# Oxygen coordination in amorphous InGaZnO$_4$: inferring cation coordinations from bond counts

## Conventions

- A bond is a metal–oxygen pair closer than a cutoff fixed for each metal. The same cutoff applies whichever end the count starts from.
- The cell is periodic. Bonds to periodic images count separately.
- $n_i$: cations of type $i$ per formula unit. $n_\mathrm{O}$: oxygens per formula unit. Here $n_\mathrm{In}=n_\mathrm{Ga}=n_\mathrm{Zn}=1$ and $n_\mathrm{O}=4$.
- $N_i$: mean number of oxygens bonded to a cation of type $i$. $N_\mathrm{O}$: mean number of cations bonded to an oxygen. As means over sites, they need not be integers.

## Balance

Let $b_{jk}$ be the number of bonds between cation $j$ and oxygen $k$. Summing over all pairs gives the same total in either order:

$$\sum_j\Big(\sum_k b_{jk}\Big)=\sum_k\Big(\sum_j b_{jk}\Big).$$

Per formula unit, the left side is $\sum_i n_iN_i$ and the right side is $n_\mathrm{O}N_\mathrm{O}$. Hence

$$N_\mathrm{O}=\frac{1}{n_\mathrm{O}}\sum_i n_iN_i .$$

**Counting example.** Take one formula unit, with rows In, Ga, Zn and one column per oxygen:

$$b=\begin{pmatrix}2&2&1&1\\1&1&1&2\\1&1&2&1\end{pmatrix}.$$

The row sums are 6, 5, 5 and each column sum is 4. The formula gives $(6+5+5)/4=4$. This assignment serves as the reference below.

**Balance by element.** Restrict $j$ to cations of type $i$, and let $f_i$ be the share of all bonds that end on this type. Then

$$n_iN_i=n_\mathrm{O}N_\mathrm{O}f_i,\qquad \sum_i f_i=1 .$$

## Problem

The following data are made for the exercise, as an atomistic calculation on a periodic cell of amorphous InGaZnO$_4$ would yield them from oxygen-centred neighbour lists. They are rounded, and the standard errors include the rounding.

| Datum | Value | Standard error |
|---|---|---|
| $z=N_\mathrm{O}$ | 3.73 | 0.02 |
| $f_\mathrm{In}$ | 0.376 | 0.003 |
| $f_\mathrm{Ga}$ | 0.322 | 0.003 |

Premises: the three errors are independent with zero mean, and the composition is exact.

Find $N_\mathrm{In}$, $N_\mathrm{Ga}$, $N_\mathrm{Zn}$, their standard errors and their correlations.

## Inversion

The shares sum to one, so $f_\mathrm{Zn}=1-f_\mathrm{In}-f_\mathrm{Ga}=$ 0.302. With $n_i=1$ and $n_\mathrm{O}=4$,

$$N_\mathrm{In}=4zf_\mathrm{In},\qquad N_\mathrm{Ga}=4zf_\mathrm{Ga},\qquad N_\mathrm{Zn}=4z(1-f_\mathrm{In}-f_\mathrm{Ga}).$$

Three data fix three unknowns. The value of $z$ alone fixes only the sum $N_\mathrm{In}+N_\mathrm{Ga}+N_\mathrm{Zn}=4z$; the shares divide it among the metals.

## How the errors carry through

To first order,

$$\begin{aligned}
\delta N_\mathrm{In}&=4(f_\mathrm{In}\,\delta z+z\,\delta f_\mathrm{In}),\\
\delta N_\mathrm{Ga}&=4(f_\mathrm{Ga}\,\delta z+z\,\delta f_\mathrm{Ga}),\\
\delta N_\mathrm{Zn}&=4(f_\mathrm{Zn}\,\delta z-z\,\delta f_\mathrm{In}-z\,\delta f_\mathrm{Ga}).
\end{aligned}$$

Write $\sigma_z,\sigma_1,\sigma_2$ for the standard errors of $z,f_\mathrm{In},f_\mathrm{Ga}$. Squaring and averaging removes the cross terms between independent errors:

$$\begin{aligned}
\sigma^2(N_\mathrm{In})&=16(f_\mathrm{In}^2\sigma_z^2+z^2\sigma_1^2),\\
\sigma^2(N_\mathrm{Ga})&=16(f_\mathrm{Ga}^2\sigma_z^2+z^2\sigma_2^2),\\
\sigma^2(N_\mathrm{Zn})&=16\big[f_\mathrm{Zn}^2\sigma_z^2+z^2(\sigma_1^2+\sigma_2^2)\big].
\end{aligned}$$

Zinc carries both share errors because its share is found by difference.

Multiplying different rows before averaging gives the covariances:

$$\begin{aligned}
\mathrm{cov}(N_\mathrm{In},N_\mathrm{Ga})&=16f_\mathrm{In}f_\mathrm{Ga}\sigma_z^2,\\
\mathrm{cov}(N_\mathrm{In},N_\mathrm{Zn})&=16(f_\mathrm{In}f_\mathrm{Zn}\sigma_z^2-z^2\sigma_1^2),\\
\mathrm{cov}(N_\mathrm{Ga},N_\mathrm{Zn})&=16(f_\mathrm{Ga}f_\mathrm{Zn}\sigma_z^2-z^2\sigma_2^2).
\end{aligned}$$

**Second-order term.** For independent errors about mean values $z$ and $f$,

$$\mathrm{var}\big[(z+\delta z)(f+\delta f)\big]=(z^2+\sigma_z^2)(f^2+\sigma_f^2)-z^2f^2=f^2\sigma_z^2+z^2\sigma_f^2+\sigma_z^2\sigma_f^2 .$$

The last product is missing from the first-order result. For indium, with the recorded values in place of the means, it would raise the variance by a fraction 2.0 × 10⁻⁵.

## Results

| Cation | $N_i$ | Standard error |
|---|---|---|
| In | 5.61 | 0.054 |
| Ga | 4.80 | 0.052 |
| Zn | 4.51 | 0.068 |

| Pair | Correlation coefficient |
|---|---|
| In, Ga | 0.28 |
| In, Zn | -0.35 |
| Ga, Zn | -0.39 |

An error in $z$ moves all three coordinations the same way. An error in $f_\mathrm{In}$ or $f_\mathrm{Ga}$ moves bonds between that metal and zinc, and this makes the two correlations with zinc negative here.

Both correlations with zinc change from negative to positive as $\sigma_z$ grows, at $\sigma_z=$ 0.033 for indium and 0.036 for gallium. The curves show the three correlation coefficients against $\sigma_z$, with $z=$ 3.73, $f_\mathrm{In}=$ 0.376, $f_\mathrm{Ga}=$ 0.322 and $\sigma_1=\sigma_2=$ 0.003 held fixed. The recorded $\sigma_z=$ 0.02 lies below both sign changes.

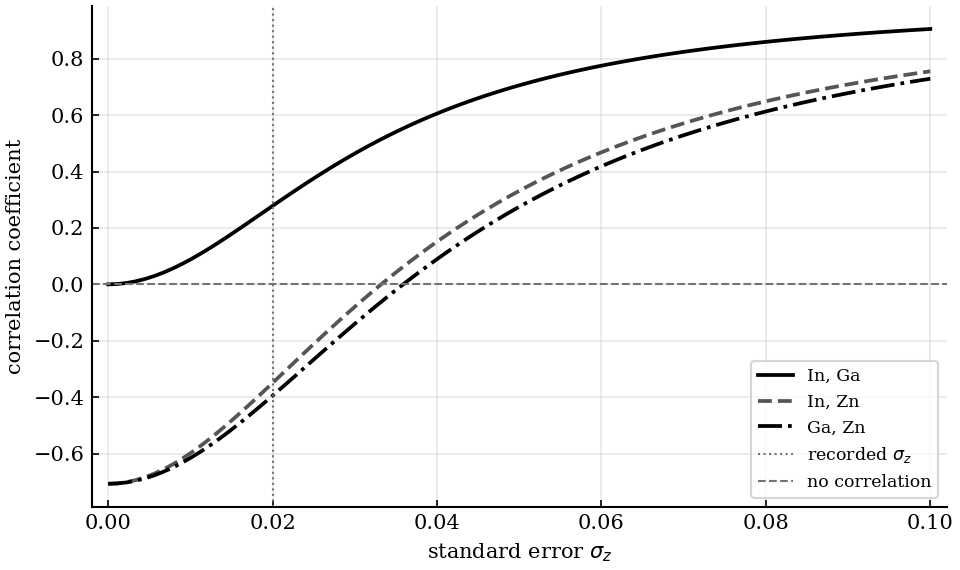

**Which datum to improve.** For indium the two terms in the bracket are the squares of $f_\mathrm{In}\sigma_z=$ 0.0075 and $z\sigma_1=$ 0.011. The share term is the larger one, for gallium and zinc as well. Halving an error removes three quarters of its term, so halving both share errors lowers each variance more than halving $\sigma_z$ does.

**Error of the sum.** Adding the three first-order rows cancels the share errors:

$$\delta(N_\mathrm{In}+N_\mathrm{Ga}+N_\mathrm{Zn})=4\,\delta z .$$

The sum is 14.92 with standard error 0.08. Adding the three tabulated errors in quadrature would give 0.10, which is too large because it drops the covariances.

## Consequences

**Bonds lost against the reference.** The reference 6, 5, 5 has 16 bonds per formula unit. The inferred network has fewer by

$$16-4z=(6-N_\mathrm{In})+(5-N_\mathrm{Ga})+(5-N_\mathrm{Zn}).$$

This is 1.08 with standard error 0.08. The loss per metal is 0.39 for In, 0.20 for Ga and 0.49 for Zn.

**Oxygen sites.** Suppose that each oxygen has either three or four cation neighbours, with a fraction $x$ having four. Then $z=3(1-x)+4x$, so $x=z-3=$ 0.73 with standard error 0.02.

**Composition error.** Let the cell be InGaZnO$_{4-\delta}$ while the analysis uses $n_\mathrm{O}=4$. At fixed $z$ and $f_i$, the correct coordination is $(4-\delta)zf_i$, so the analysis overstates $N_i$ by $\delta\,zf_i$. For an assumed $\delta=$ 0.05 this is 0.070 for indium, more than its standard error in the table. The shift has the same sign for all three metals, and the data $z,f_\mathrm{In},f_\mathrm{Ga}$ cannot reveal it: any $n_\mathrm{O}$ fits them with rescaled $N_i$.

## Check against the generating values

The data were made from $N_\mathrm{In}=$ 5.6, $N_\mathrm{Ga}=$ 4.8 and $N_\mathrm{Zn}=$ 4.5. The balance then gives $N_\mathrm{O}=$ 3.725, $f_\mathrm{In}=$ 0.3758 and $f_\mathrm{Ga}=$ 0.3221 before rounding. Each inferred coordination lies within one standard error of its generating value.